# Effective resistance of distributed rail clamps on a long bus

## The network and the quantity sought

A rail clamp carries an electrostatic-discharge current from a supply bus to the return rail. Take a row of pads numbered by integers $n$, each with one node on the bus and one clamp. Four premises define the model.

1. Neighbouring bus nodes are joined by the same resistance $r>0$.
2. Every clamp is switched on and acts as the same resistance $R>0$ between its bus node and the return.
3. The return is ideal: it is a single node, taken as the zero of voltage.
4. A steady current $I$ enters the bus at node 0 and leaves through the return. The network has no capacitance or inductance.

Let $V_n$ be the voltage of bus node $n$. The effective resistance $R_{\mathrm{eff}}$ of a pad deep inside a long bus is the limit of $V_0/I$ as the number of pads on both sides grows without bound, at fixed $R$ and $r$. It refers to the bus node, so it excludes any element between the pad and that node. The result to be derived is

$$R_{\mathrm{eff}}=\frac{R}{s},\qquad s=\sqrt{1+\frac{4R}{r}}. \tag{1}$$

> **Predict.** From the circuit alone, should $R_{\mathrm{eff}}$ lie above or below $R$? What should happen as $r\to\infty$?

The local clamp is in parallel with the rest of the network, so $R_{\mathrm{eff}}<R$. Letting $r\to\infty$ disconnects the rest and leaves $R$. Equation (1) has both properties, because $s>1$ and $s\to1$ in that limit.

## Route 1: reduce the ladder cell by cell

### Step 1. Build one branch

Take an open bus, that is, one with two free ends. Call one bus segment followed by the clamp at its far node a *cell*. Let $Z_m$ be the resistance from node 0 to the return through a branch of $m$ cells, leaving out the clamp at node 0. A single cell gives $Z_1=r+R$.

> **Predict.** Put one more cell in front of the branch. Which elements are in parallel, and which are in series?

The old branch starts at the node of the new clamp, so those two are in parallel. The new segment is in series with the pair:

$$Z_{m+1}=f(Z_m),\qquad f(x)=r+\frac{Rx}{R+x}. \tag{2}$$

### Step 2. Find the long-branch limit

> **Predict.** If $Z_m$ settles to a value $Z$, what does one further cell do to that value?

It leaves the value unchanged, so $Z=f(Z)$. Multiplying by $R+Z$ and cancelling $RZ$ on both sides gives

$$Z^2-rZ-rR=0.$$

The roots are $r(1\pm s)/2$. Since $s>1$, the lower sign gives a negative number, which cannot be the limit of positive resistances. The candidate is therefore

$$Z=\frac{r}{2}(1+s). \tag{3}$$

To prove that the sequence reaches it, subtract $Z=f(Z)$ from equation (2):

$$Z_{m+1}-Z=\frac{R^2\,(Z_m-Z)}{(R+Z_m)(R+Z)}. \tag{4}$$

Both $Z_m$ and $Z$ are at least $r$. Each added cell thus multiplies the difference by a positive factor no greater than $[R/(R+r)]^2$, which is less than 1. The difference tends to zero, and $Z_m\to Z$.

### Step 3. Join the two branches

> **Predict.** How many paths lead from node 0 to the return, and how often must the local clamp be counted?

There are three parallel paths: the left branch, the right branch and the local clamp, counted once. With $m$ cells on the left and $m'$ on the right,

$$\frac{I}{V_0}=\frac1R+\frac1{Z_m}+\frac1{Z_{m'}}. \tag{5}$$

For two long branches this becomes $1/R+2/Z$. The definition of $s$ gives $R=r(s-1)(s+1)/4$, and division by equation (3) gives $R/Z=(s-1)/2$. Hence

$$\frac1{R_{\mathrm{eff}}}=\frac1R\left(1+\frac{2R}{Z}\right)=\frac{1+(s-1)}{R}=\frac sR,$$

which is equation (1).

### Step 4. Follow the current along the bus

> **Predict.** Does the voltage fall by the same amount in each cell, or by the same factor?

From every node, the outward branch of the infinite bus has resistance $Z$, of which $r$ belongs to the first segment. Each cell is therefore the same voltage divider, with ratio

$$\lambda=\frac{Z-r}{Z}=\frac{s-1}{s+1},\qquad V_n=V_0\,\lambda^{|n|}. \tag{6}$$

As $0<\lambda<1$, the clamp currents form a convergent geometric series:

$$\sum_{n=-\infty}^{\infty}\frac{V_n}{R}=\frac{V_0}{R}\,\frac{1+\lambda}{1-\lambda}=\frac{sV_0}{R}=I.$$

All the injected current is accounted for. The local clamp takes $I/s$, so $s$ is the effective number of clamps sharing the discharge.

## Route 2: resolve the current into modes of a ring

### Step 1. Write the node equations

Start afresh with $N\ge3$ pads on a closed ring, so that $V_{n+N}=V_n$. Kirchhoff's current law at node $n$ reads

$$\frac{V_n}{R}+\frac{2V_n-V_{n-1}-V_{n+1}}{r}=I\,\delta_{n0}. \tag{7}$$

The left side is the current leaving through the clamp and the two segments. The symbol $\delta_{n0}$ equals 1 when $n$ is a multiple of $N$ and 0 otherwise.

> **Predict.** The left side has the same form at every node. Which voltage patterns does it reproduce up to a constant factor?

A shift by one pad multiplies the pattern $e^{\mathrm{i}qn}$ by $e^{\pm\mathrm{i}q}$, where $\mathrm{i}$ is the imaginary unit. Inserting this pattern in the left side returns it multiplied by the modal conductance

$$Y(q)=\frac1R+\frac{2-2\cos q}{r}=\frac{1+a\sin^2(q/2)}{R},\qquad a=\frac{4R}{r}. \tag{8}$$

Periodicity selects $q_k=2\pi k/N$ with $k=0,\dots,N-1$. These $N$ modes are the discrete Fourier basis for patterns on the ring.

### Step 2. Expand the source

> **Predict.** Does a current injected at one node favour long or short wavelengths?

It gives all modes equal weight. The finite geometric sum

$$\frac1N\sum_{k=0}^{N-1}e^{\mathrm{i}q_kn}=\delta_{n0} \tag{9}$$

shows that each mode carries a current amplitude $I/N$. Its voltage amplitude is then $I/[NY(q_k)]$. Every $Y(q_k)$ is at least $1/R$, so each division is allowed and the solution is unique. Superposition gives

$$V_n=\frac IN\sum_{k=0}^{N-1}\frac{e^{\mathrm{i}q_kn}}{Y(q_k)}.$$

At $n=0$ all the phase factors equal 1, and the ring resistance $R_N=V_0/I$ is

$$R_N=\frac RN\sum_{k=0}^{N-1}\frac1{1+a\sin^2(\pi k/N)}. \tag{10}$$

### Step 3. Let the ring grow

> **Predict.** What does the average over modes become as $N\to\infty$?

The values $q_k$ are spaced by $2\pi/N$, and $1/Y$ is continuous, so equation (10) is a Riemann sum that tends to an integral. Because $Y$ has period $2\pi$, the interval may be centred on zero:

$$R_{\mathrm{eff}}=\frac{R}{2\pi}\int_{-\pi}^{\pi}\frac{dq}{1+a\sin^2(q/2)}.$$

> **Predict.** Which substitution makes the integrand rational?

Put $t=\tan(q/2)$. Then $dq=2\,dt/(1+t^2)$ and $\sin^2(q/2)=t^2/(1+t^2)$, while $t$ runs over the real line. The factors $1+t^2$ cancel:

$$R_{\mathrm{eff}}=\frac R\pi\int_{-\infty}^{\infty}\frac{dt}{1+(1+a)t^2}=\frac{R}{\pi\sqrt{1+a}}\Big[\arctan\big(t\sqrt{1+a}\big)\Big]_{-\infty}^{\infty}=\frac{R}{\sqrt{1+a}}.$$

With $a=4R/r$ this is equation (1), obtained without any result of Route 1.

### Step 4. Find how long the ring must be

Use $\lambda=(s-1)/(s+1)$ here as an abbreviation. Summing the geometric series for positive and negative $p$ gives

$$\sum_{p=-\infty}^{\infty}\lambda^{|p|}e^{\mathrm{i}pq}=\frac{1-\lambda^2}{(1-\lambda)^2+4\lambda\sin^2(q/2)}=\frac{s}{1+a\sin^2(q/2)}.$$

The last step uses $(1+\lambda)/(1-\lambda)=s$ and $4\lambda/(1-\lambda)^2=s^2-1=a$.

> **Predict.** Insert this series in equation (10). Which values of $p$ survive the sum over $k$?

By equation (9), the multiples of $N$ survive. They form another geometric series:

$$R_N=\frac Rs\,\frac{1+\lambda^N}{1-\lambda^N}. \tag{11}$$

A finite ring therefore exceeds the long-bus value by the fraction $2\lambda^N/(1-\lambda^N)$. This fraction is at most a chosen tolerance $\varepsilon$ when

$$N\ge\frac{\ln(1+2/\varepsilon)}{\ln(1/\lambda)}. \tag{12}$$

## Both routes on an aluminium pad ring

Take an aluminium bus with $r$ = 0.5 Ω between cells and a current of 2 A. Assume a model clamp with $R$ = 3 Ω; the numbers that follow belong to this model.

Then $s$ = 5, $Z$ = 1.50 Ω and $\lambda$ = 0.667. The long-bus resistance is $R_{\mathrm{eff}}$ = 0.600 Ω, and the injection node rises to 1.20 V. The local clamp carries 0.400 A and each adjacent clamp 0.267 A. By equation (12), a ring of 14 or more pads lies within 1 % of the long-bus resistance.

> **Predict.** Compare a ring of $N=2m+1$ pads with an open bus of the same number of pads, fed at its centre. Which has the lower resistance?

They are equal. Reflection symmetry gives $V_m=V_{-m}$, and these two nodes are neighbours on the ring. The segment between them carries no current, so cutting it changes no voltage. Equations (5) and (10) must then agree at each odd size:

| $m$ | $N$ | $Z_m$ (Ω) | Ladder, equation (5) (Ω) | Modes, equation (10) (Ω) | Excess over $R_{\mathrm{eff}}$ (%) |
|---|---|---|---|---|---|
| 1 | 3 | 3.50 | 1.11 | 1.11 | 84.2 |
| 2 | 5 | 2.12 | 0.782 | 0.782 | 30.3 |
| 4 | 9 | 1.60 | 0.632 | 0.632 | 5.34 |
| 7 | 15 | 1.51 | 0.603 | 0.603 | 0.458 |

> **Predict.** Does halving every clamp resistance halve $R_{\mathrm{eff}}$?

It does not, because $s$ falls too and fewer clamps share the current. The new value is 0.416 Ω, or 0.693 times the old one. Rewriting equation (1) as

$$R_{\mathrm{eff}}=\frac{\sqrt{rR}}{2\sqrt{1+r/(4R)}}$$

shows that the dependence on $R$ approaches a square root as $r/R\to0$.

## What each route assumes

### Shared premises

Both routes use the four premises of the model. Linearity allows the series and parallel reductions in Route 1 and the superposition in Route 2. The ideal return makes the voltage across clamp $n$ equal to $V_n$. The steady current removes time from the equations.

> **Predict.** Suppose every clamp conducts with the law $V_n=V_h+RI_n$, where $I_n$ is its current and $V_h$ is a common offset. What changes?

The bus currents depend on voltage differences, so $V_n-V_h$ obeys equation (7). On the long bus $V_0=V_h+IR_{\mathrm{eff}}$, and equation (1) gives the slope $dV_0/dI$.

### Route 1

**An open chain.** The two branches meet at node 0 and at the return and have no other connection. This makes them parallel in equation (5).

**Identical cells for the fixed point.** The recursion can be run with different values of $r$ and $R$ in each cell. Identical cells are needed to repeat the same function $f$ and obtain equation (3).

**Two long branches.** Their far terminations may be any resistance from a short to an open circuit, since equation (4) drives every starting value of at least $r$ to $Z$. A pad at the end of a long bus has one branch instead of two and sees $(1/R+1/Z)^{-1}=2R/(s+1)$, which is 1 Ω in the example.

### Route 2

**A closed, uniform ring.** Invariance under a shift by one pad makes the modes independent. A single unequal clamp or segment couples them, and equation (10) no longer follows.

**A conducting path to the return.** The uniform mode has $Y(0)=1/R$. A finite $R$ keeps $1/Y$ bounded, as the passage from sum to integral requires.

**The long-ring limit at fixed $R/r$.**

> **Predict.** Equation (1) tends to zero as $r\to0$. Does the resistance of a ring of $N$ pads do the same?

It does not. At fixed $N$, every term of equation (10) with $k\ne0$ vanishes as $a\to\infty$, and the uniform mode leaves $R/N$, the resistance of $N$ clamps in parallel. In this limit $\lambda\to1$, so the ring size required by equation (12) grows without bound. Equation (1) describes a finite ring to within the tolerance $\varepsilon$ when its number of pads satisfies equation (12).

The excess of a ring over the long-bus resistance falls almost exponentially with $N$, and more slowly the smaller $r$ is. The curves show this excess, $2\lambda^N/(1-\lambda^N)$, for three segment resistances at fixed $R$ = 3 Ω. Meeting the tolerance of 1 % takes 14 pads at $r$ = 0.5 Ω, but 30 pads at $r$ = 0.1 Ω.

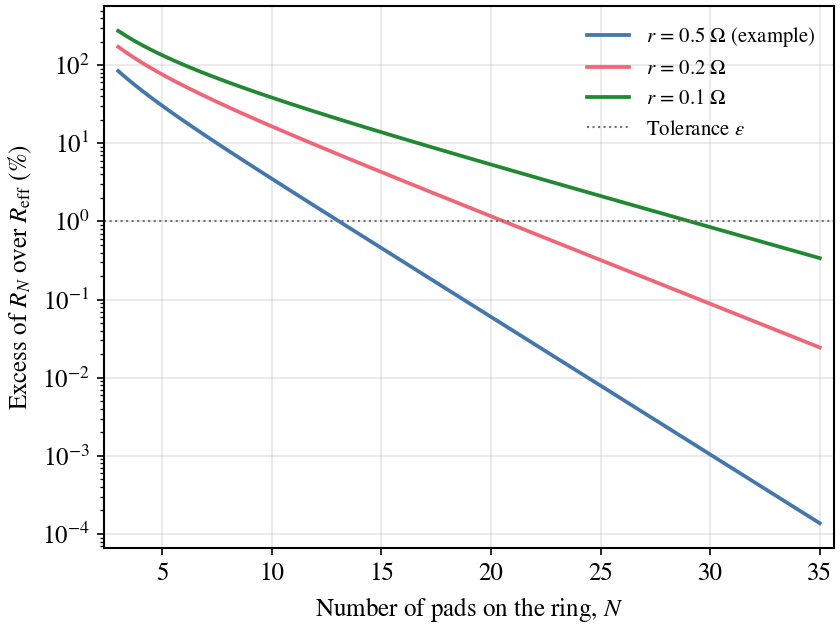

